# Why are the heat-kernel coefficients of a Schrödinger operator the KdV invariants?

## Question

I am calculating the thermal density matrix of atoms in a waveguide with a Gaussian optical dimple. For $H=-d^2/dx^2+V(x)$ and $H_0=-d^2/dx^2$, with a decaying potential, I want to derive the high-temperature expansion

$$\operatorname{Tr}\left(e^{-tH}-e^{-tH_0}\right)\sim\frac{1}{\sqrt{4\pi t}}\int\left[-tV+\frac{t^2}{2}V^2-\frac{t^3}{6}\left(V^3+\frac12V'^2\right)+\dots\right]dx .$$

The three integrals are also conserved quantities of the Korteweg–de Vries (KdV) equation. How do the coefficients follow from the imaginary-time path integral? Why should they be conserved at every order? And what do they say about bound states and reflection? A numerical example for Rb-87 would help me fix the units.

## Answer

The subtracted trace is itself conserved by the KdV flow, at every temperature, so each coefficient of its expansion is conserved. A Laplace transform of the same trace gives the logarithm of the transmission amplitude, and this ties the coefficients to bound states and reflection. Here is the derivation.

### 1. Premises and notation

A particle of mass $m$ moves on the whole line in a potential $U(X)$. Choose a length $\ell$ and define

$$x=\frac{X}{\ell},\qquad E_\ell=\frac{\hbar^2}{2m\ell^2},\qquad V=\frac{U}{E_\ell},\qquad t=\frac{E_\ell}{k_BT}.$$

The Boltzmann operator at temperature $T$ is then $e^{-tH}$. We take $V$ real and smooth, with $V$ and all its derivatives decaying faster than any power of $1/|x|$. Primes denote $x$ derivatives, and integrals over $x$ cover the whole line.

The kernel $K(x,y;t)=\langle x|e^{-tH}|y\rangle$ is the unnormalised density matrix. It obeys the Bloch equation

$$\partial_tK=(\partial_x^2-V)K,\qquad K(x,y;0^+)=\delta(x-y), \tag{1}$$

whose solution for $V=0$ is $K_0=(4\pi t)^{-1/2}e^{-(x-y)^2/4t}$. For this class of potentials $e^{-tH}-e^{-tH_0}$ is of trace class. Writing $\rho(x,t)=K(x,x;t)$, its trace is

$$Z(t)=\int\left[\rho(x,t)-\frac{1}{\sqrt{4\pi t}}\right]dx . \tag{2}$$

The sign $\sim$ will mean an asymptotic expansion at fixed $V$: the error after any finite number of terms is of the order of the next power.

### 2. From the path integral to a series in $t$

By the Feynman–Kac formula, $K$ is a sum over paths $\xi(\sigma)$ from $y$ to $x$ with weight $\exp[-\int_0^t(\dot\xi^2/4+V(\xi))\,d\sigma]$. Put $\sigma=ts$ and split each path into a straight line and a fluctuation:

$$\xi=y+s(x-y)+\sqrt t\,b(s),\qquad b(0)=b(1)=0 .$$

The cross term in the kinetic action vanishes because $b$ vanishes at both ends. What remains is $(x-y)^2/4t+\frac14\int_0^1(db/ds)^2ds$. The first part supplies $K_0$. The second makes $b$ a Gaussian process, independent of $t$, with zero mean and covariance $\langle b(s)b(s')\rangle=2(1-s')s$ for $s\le s'$. Hence $K=K_0F$, with

$$F=\left\langle\exp\left[-t\int_0^1V\big(y+s(x-y)+\sqrt t\,b(s)\big)\,ds\right]\right\rangle . \tag{3}$$

Regard $F$ as a function of $\varepsilon=\sqrt t$. Each derivative with respect to $\varepsilon$, $x$ or $y$ brings down bounded derivatives of $V$ and powers of $b$, whose moments are finite. So $F$ is smooth. It is also even in $\varepsilon$, because $b$ and $-b$ have the same distribution. Taylor's theorem then gives an expansion in whole powers of $t$ that can be differentiated term by term:

$$F\sim\sum_{n\ge0}a_n(x,y)\,t^n,\qquad a_0=1, \tag{4}$$

with smooth coefficients $a_n$.

On the diagonal $x=y$, each term of the Taylor remainder contains at least one factor $V^{(j)}(x+\varepsilon b(s))$. The integral of its modulus over $x$ is finite and independent of the shift $\varepsilon b$, and the other factors are bounded by constants and powers of $b$. The remainder is therefore integrable, and we may insert (4) into (2):

$$Z(t)\sim\frac{1}{\sqrt{4\pi t}}\sum_{n\ge1}A_nt^n,\qquad A_n=\int u_n\,dx,\qquad u_n(x)=a_n(x,x). \tag{5}$$

### 3. Recursion for the coefficients

Insert $K=K_0F$ into (1). Since $K_0$ solves the free equation and $\partial_xK_0=-(x-y)K_0/2t$,

$$\partial_tF+\frac{x-y}{t}\,\partial_xF=(\partial_x^2-V)F .$$

The coefficient of $t^{n-1}$ is the transport equation

$$\big[n+(x-y)\partial_x\big]a_n=(\partial_x^2-V)\,a_{n-1}. \tag{6}$$

Along the segment $x_s=y+s(x-y)$, the left side multiplied by $s^{n-1}$ equals $\frac{d}{ds}[s^na_n(x_s,y)]$. Because $a_n$ is smooth, the bracket vanishes at $s=0$, so

$$a_n(x,y)=\int_0^1s^{n-1}\big[(\partial_x^2-V)a_{n-1}\big](x_s,y)\,ds .$$

Thus $a_0=1$ determines all the coefficients.

The recursion differentiates in $x$ at fixed $y$, so we need $a_{n-1}$ near the diagonal to get $a_n$ on it. Let $c_{n,j}$ be the Taylor coefficient of $(x-y)^j$ in $a_n$, so that $u_n=c_{n,0}$. With all derivatives of $V$ taken at $y$, equation (6) becomes

$$(n+j)\,c_{n,j}=(j+1)(j+2)\,c_{n-1,j+2}-\sum_{i=0}^{j}\frac{V^{(i)}}{i!}\,c_{n-1,j-i}. \tag{7}$$

For $n=1$ this gives $c_{1,j}=-V^{(j)}/(j+1)!$. For $n=2$ we need two coefficients:

$$2c_{2,0}=2c_{1,2}-Vc_{1,0}=-\frac{V''}{3}+V^2,$$

$$4c_{2,2}=12c_{1,4}-Vc_{1,2}-V'c_{1,1}-\frac{V''}{2}c_{1,0}=-\frac{V^{(4)}}{10}+\frac23VV''+\frac12V'^2 .$$

For $n=3$ we have $3c_{3,0}=2c_{2,2}-Vc_{2,0}$. Collecting these results,

$$\begin{aligned}u_1&=-V,\\ u_2&=\frac{V^2}{2}-\frac{V''}{6},\\ u_3&=-\frac{V^3}{6}+\frac{VV''}{6}+\frac{V'^2}{12}-\frac{V^{(4)}}{60}.\end{aligned} \tag{8}$$

By induction on (7), each $u_n$ with $n\ge1$ is a polynomial in $V$ and its derivatives with no constant term, so it decays at infinity.

Now integrate over $x$. The total derivatives $V''$ and $V^{(4)}$ drop out, and $\int VV''dx=-\int V'^2dx$. The gradient terms of $u_3$ therefore combine with coefficient $-\frac16+\frac1{12}=-\frac1{12}$. Defining

$$I_1=\int V\,dx,\qquad I_2=\int V^2dx,\qquad I_3=\int\left(V^3+\frac12V'^2\right)dx,$$

we obtain your formula:

$$\boxed{Z(t)=\frac{1}{\sqrt{4\pi t}}\left[-tI_1+\frac{t^2}{2}I_2-\frac{t^3}{6}I_3+O(t^4)\right]} \tag{9}$$

Setting $b=0$ in (3) gives the classical Boltzmann factor $e^{-tV}$ on the diagonal, which accounts for the terms without derivatives. The gradient term is the leading quantum correction. In the original units, $-t^3(V')^2/12$ equals $-\hbar^2(dU/dX)^2/[24m(k_BT)^3]$.

### 4. A recursion that stays on the diagonal

The link to KdV comes from a closed equation for $\rho$. Let $\psi$ be a real solution of $\psi''=(V-E)\psi$ and put $P=\psi^2$. Then

$$P'=2\psi\psi',\qquad P''=2\psi'^2+2(V-E)P,\qquad P'''=4(V-E)P'+2PV' .$$

The last equation reads $\mathcal LP=-4EP'$, where

$$\mathcal L=\partial_x^3-4V\partial_x-2(\partial_xV)=\partial_x^3-2\,(V\partial_x+\partial_x\circ V).$$

The second form shows that $\mathcal L$ is antisymmetric: $\int f\,\mathcal Lg\,dx=-\int g\,\mathcal Lf\,dx$ when one function decays rapidly with its derivatives and the other has bounded derivatives.

By the spectral theorem, $\rho$ is a sum over bound states plus an integral over the continuum of terms $e^{-tE}\psi_E^2$, with real eigenfunctions $\psi_E$. On each term, multiplication by $-E$ is the same as $\partial_t$. Hence

$$\mathcal L\rho=4\,\partial_t\rho' . \tag{10}$$

Insert $\rho\sim(4\pi)^{-1/2}\sum_nu_nt^{n-1/2}$ and compare the coefficients of $t^{n-1/2}$. The result is the Lenard recursion

$$(4n+2)\,u_{n+1}'=\mathcal Lu_n,\qquad u_0=1, \tag{11}$$

in which decay at infinity fixes each integration constant. The first two steps give $u_1'=-V'$ and $6u_2'=6VV'-V'''$, in agreement with (8).

### 5. Conservation under the KdV flow

Let $V$ depend on a parameter $\tau$, distinct from $t$, according to the KdV equation in the convention

$$\partial_\tau V=6VV'-V'''=-\mathcal LV, \tag{12}$$

and consider a solution that stays smooth and rapidly decaying.

We first need the response of $Z$ to a change of potential. Duhamel's formula is

$$\delta e^{-tH}=-\int_0^te^{-(t-\sigma)H}\,\delta V\,e^{-\sigma H}\,d\sigma .$$

Under the trace, cyclicity makes the integrand independent of $\sigma$. Therefore

$$\delta Z=-t\int\rho\,\delta V\,dx,\qquad\text{and order by order}\qquad\frac{\delta A_{n+1}}{\delta V(x)}=-u_n(x). \tag{13}$$

Translating the potential leaves $Z$ unchanged. Taking $\delta V\propto V'$ in (13) thus gives $\int\rho V'dx=0$ for all $t>0$.

Now use, in order, (13) with (12), the antisymmetry of $\mathcal L$, equation (10), and an integration by parts:

$$\frac{\partial Z}{\partial\tau}=t\int\rho\,\mathcal LV\,dx=-t\int V\mathcal L\rho\,dx=-4t\,\partial_t\int V\rho'\,dx=4t\,\partial_t\int V'\rho\,dx=0 .$$

So $Z(t)$ is conserved at each $t$. The coefficients of an asymptotic power series are unique, and consequently

$$\boxed{\frac{dA_n}{d\tau}=0\qquad\text{for all }n\ge1} \tag{14}$$

The third coefficient also generates the flow. Since (13) gives $\delta I_3/\delta V=6u_2$, equation (12) is $\partial_\tau V=\partial_x(\delta I_3/\delta V)$.

The other coefficients generate the KdV hierarchy, $\partial_\tau V=u_p'$ with $p\ge1$, up to a rescaling of $\tau$ in each flow. Along such a flow, (13) gives $dA_{n+1}/d\tau=-B_{n,p}$, where $B_{n,p}=\int u_nu_p'\,dx$. Using (11) twice,

$$(4p-2)B_{n,p}=\int u_n\mathcal Lu_{p-1}\,dx=-\int u_{p-1}\mathcal Lu_n\,dx=(4n+2)B_{n+1,p-1}$$

for $n\ge1$. After $p$ such steps we reach $B_{n+p,0}$, which vanishes because $u_0'=0$. Also $B_{0,p}=\int u_p'\,dx=0$. Every $A_n$ is therefore conserved by every flow of the hierarchy.

### 6. Trace identities

Write the bound-state energies as $-\kappa_j^2$, with $\kappa_1>\kappa_2>\dots>0$. At energy $k^2$, let $r(k)$ be the reflection amplitude and $1/D(k)$ the transmission amplitude. Flux conservation gives $|D|^{-2}=1-|r|^2$ for real $k\ne0$. Define the even, non-negative function

$$W(k)=-\ln\left(1-|r(k)|^2\right)=2\ln|D(k)| .$$

We use the following theorems of one-dimensional scattering, which hold for our class of potentials.

- $D$ is analytic in the upper half-plane and tends to $1$ at infinity. It is continuous up to the real axis, apart from at most a $1/k$ singularity at the origin.
- Its zeros in the upper half-plane are simple, finite in number, and located at $k=i\kappa_j$.
- $r(k)$, and hence $W(k)$, decays faster than any power of $1/k$.
- For $\eta>0$, the Jost–Pais formula holds: $D(i\eta)=\det[1+V(H_0+\eta^2)^{-1}]$.

We now expand $\ln D(i\eta)$ for large $\eta$ in two ways. Take $\eta$ larger than all the $\kappa_j$, so that $D(i\eta)$ is positive.

**From the heat trace.** Differentiating the logarithm of the determinant gives a difference of resolvents, which is the Laplace transform of $Z$:

$$\frac{d\ln D(i\eta)}{d(\eta^2)}=\operatorname{Tr}\left[(H+\eta^2)^{-1}-(H_0+\eta^2)^{-1}\right]=\int_0^\infty e^{-\eta^2t}Z(t)\,dt .$$

Integrate in $\eta^2$ from infinity, where $\ln D=0$. The resulting integral converges at $t=0$ because $Z=O(t^{1/2})$. By Watson's lemma we may insert (5) term by term:

$$\ln D(i\eta)=-\int_0^\infty e^{-\eta^2t}Z(t)\,\frac{dt}{t}\sim-\sum_{n\ge1}\frac{\Gamma(n-\frac12)}{2\sqrt\pi}\,\frac{A_n}{\eta^{2n-1}} . \tag{15}$$

**From the scattering data.** Divide $D(k)$ by $\prod_j(k-i\kappa_j)/(k+i\kappa_j)$. This removes the zeros and leaves the modulus on the real axis unchanged. The logarithm of the modulus of the quotient is harmonic in the upper half-plane, vanishes at infinity, and has at worst a logarithmic singularity at the origin. It is therefore the Poisson integral of its boundary value $W/2$. At $k=i\eta$ this gives

$$\ln D(i\eta)=\sum_j\ln\frac{\eta-\kappa_j}{\eta+\kappa_j}+\frac1\pi\int_0^\infty\frac{\eta\,W(k)}{k^2+\eta^2}\,dk . \tag{16}$$

The two kinds of term expand as

$$\ln\frac{\eta-\kappa_j}{\eta+\kappa_j}=-\sum_{n\ge1}\frac{2}{2n-1}\frac{\kappa_j^{2n-1}}{\eta^{2n-1}},\qquad\frac{\eta}{k^2+\eta^2}=\sum_{n=1}^N\frac{(-1)^{n-1}k^{2n-2}}{\eta^{2n-1}}+R_N,$$

with $|R_N|\le k^{2N}/\eta^{2N+1}$. All the moments $M_p=\int_0^\infty k^pW(k)\,dk$ with $p\ge0$ are finite, so the remainder contributes $O(\eta^{-2N-1})$ to (16).

**Comparison.** Equating the coefficients of $\eta^{-(2n-1)}$ in (15) and (16) gives the trace identities

$$\boxed{\frac{\Gamma(n-\frac12)}{2\sqrt\pi}\,A_n=\frac{2}{2n-1}\sum_j\kappa_j^{2n-1}+\frac{(-1)^n}{\pi}M_{2n-2}} \tag{17}$$

For the first three values of $n$ the factors on the left are $\frac12,\frac14,\frac38$, and $A_n=-I_1,\ I_2/2,\ -I_3/6$. Hence

$$\begin{aligned}I_1&=-4\sum_j\kappa_j+\frac2\pi M_0,\\ I_2&=\frac{16}{3}\sum_j\kappa_j^3+\frac8\pi M_2,\\ I_3&=-\frac{32}{5}\sum_j\kappa_j^5+\frac{16}{\pi}M_4 .\end{aligned} \tag{18}$$

Because $W\ge0$, these imply

$$\sum_j\kappa_j\ge-\frac{I_1}{4},\qquad\sum_j\kappa_j^3\le\frac{3I_2}{16},\qquad\sum_j\kappa_j^5\ge-\frac{5I_3}{32}, \tag{19}$$

with equality for a reflectionless potential.

To check the signs, take $V=-2\operatorname{sech}^2x$. Its scattering solutions $(\tanh x-ik)e^{ikx}$ have no reflected wave, and its single bound state $\operatorname{sech}x$ has $\kappa_1=1$. Direct integration gives $I_1=-4$, $I_2=16/3$ and $I_3=-32/5$, as (18) requires.

### 7. Rb-87 in a Gaussian dimple

Model the atoms as non-interacting particles of mass 86.909 amu that obey Maxwell–Boltzmann statistics and occupy a single transverse mode of the waveguide. The axial potential is

$$U(X)=-U_0\,e^{-2X^2/w_0^2}.$$

Assume a waist $w_0$ of 1000 nm, a depth $U_0/k_B$ of 10 nK and a temperature of 20 nK. The results below belong to this model.

Choosing $\ell=w_0/\sqrt2$ gives $V=-g\,e^{-x^2}$, with $g=U_0/E_\ell$ and $E_\ell=\hbar^2/(mw_0^2)$. Here $E_\ell/k_B$ is 5.58 nK, so $g$ is 1.792 and $t$ is 0.279. The Gaussian integrals are

$$I_1=-g\sqrt\pi,\qquad I_2=g^2\sqrt{\frac\pi2},\qquad I_3=-g^3\sqrt{\frac\pi3}+\frac{g^2}{2}\sqrt{\frac\pi2},$$

with values −3.176, 4.023 and −3.874.

For an independent comparison, put the system on a ring of circumference $\Lambda$, with the Gaussian repeated periodically. In plane waves with $k_p=2\pi p/\Lambda$,

$$H_{pq}=k_p^2\,\delta_{pq}-\frac{g\sqrt\pi}{\Lambda}\,e^{-(k_p-k_q)^2/4}.$$

Diagonalise this matrix for $\Lambda$ equal to 20 and $|p|$ up to 30. Its eigenvalues $E_i$ give $Z=\sum_ie^{-tE_i}-\sum_pe^{-tk_p^2}$. Raising $\Lambda$ to 22 and the cutoff to 36 changes both $Z$ and the lowest eigenvalue by less than one part in $10^5$.

**The heat trace.**

| Evaluation | $Z$ |
|---|---|
| Equation (9), one term | 0.4732 |
| Equation (9), two terms | 0.5569 |
| Equation (9), three terms | 0.5644 |
| Diagonalisation | 0.5649 |

The three-term sum lies 0.093 percent below the diagonalisation result.

Truncating the expansion (9) works less well as the gas is cooled, as the plot of the three partial sums and the diagonalisation against $t$ shows, with $g$ fixed at 1.792. Each added term extends the useful range, and three terms stay close to the diagonalisation up to about $t=1$, a temperature of 5.58 nK. At larger $t$ all three sums fall short, because the bound state contributes $e^{t\kappa_1^2}$, which outgrows any power of $t$.

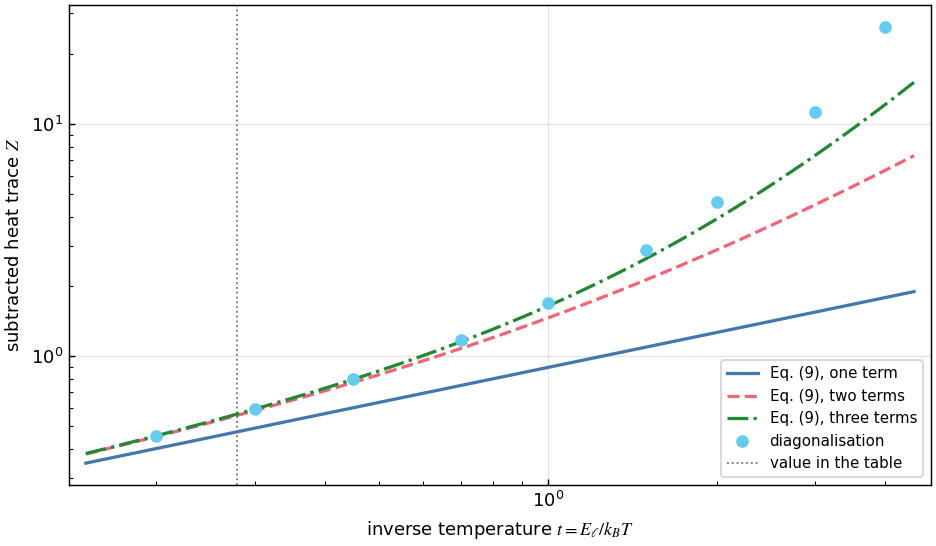

If the line density far from the dimple is $n_\infty$, the local density is $n_\infty\sqrt{4\pi t}\,\rho$. By (2), the dimple then holds an excess of $\Delta N=n_\infty\ell\sqrt{4\pi t}\,Z$ atoms. The length $\Delta N/n_\infty$ is 747 nm from three terms and 748 nm from the diagonalisation. The classical value $\ell\int(e^{-tV}-1)\,dx$ is larger, 754 nm, in line with the negative sign of the gradient term.

**The bound state.** Since $I_1<0$, the first inequality in (19) requires at least one bound state. Odd bound states solve the half-line problem with $\psi(0)=0$, and Bargmann's bound limits their number to $\int_0^\infty x|V|\,dx=g/2$. Here $g/2<1$, so there are none. The levels of an even potential alternate in parity, so there is a single bound state. The other two inequalities in (19) then enclose its binding energy $E_b=\kappa_1^2E_\ell$:

$$\left(-\frac{5I_3}{32}\right)^{2/5}\le\kappa_1^2\le\left(\frac{3I_2}{16}\right)^{2/3}.$$

This places $E_b/k_B$ between 4.566 nK and 4.625 nK. The diagonalisation gives 4.579 nK, inside that interval.

**The reflection.** The diagonalisation value of $\kappa_1$ is 0.9058. Solving (18) for the moments gives

| Moment | Expression | Value |
|---|---|---|
| $M_0$ | $\frac{\pi}{2}\left(I_1+4\kappa_1\right)$ | 0.703 |
| $M_2$ | $\frac{\pi}{8}\left(I_2-\frac{16}{3}\kappa_1^3\right)$ | 0.0235 |
| $M_4$ | $\frac{\pi}{16}\left(I_3+\frac{32}{5}\kappa_1^5\right)$ | 0.0055 |

All three are positive, so this dimple reflects. The mean incident energy weighted by $W(k)\,dk$ is $E_\ell M_2/M_0$, which equals $k_B$ times 0.19 nK, less than a tenth of the binding energy.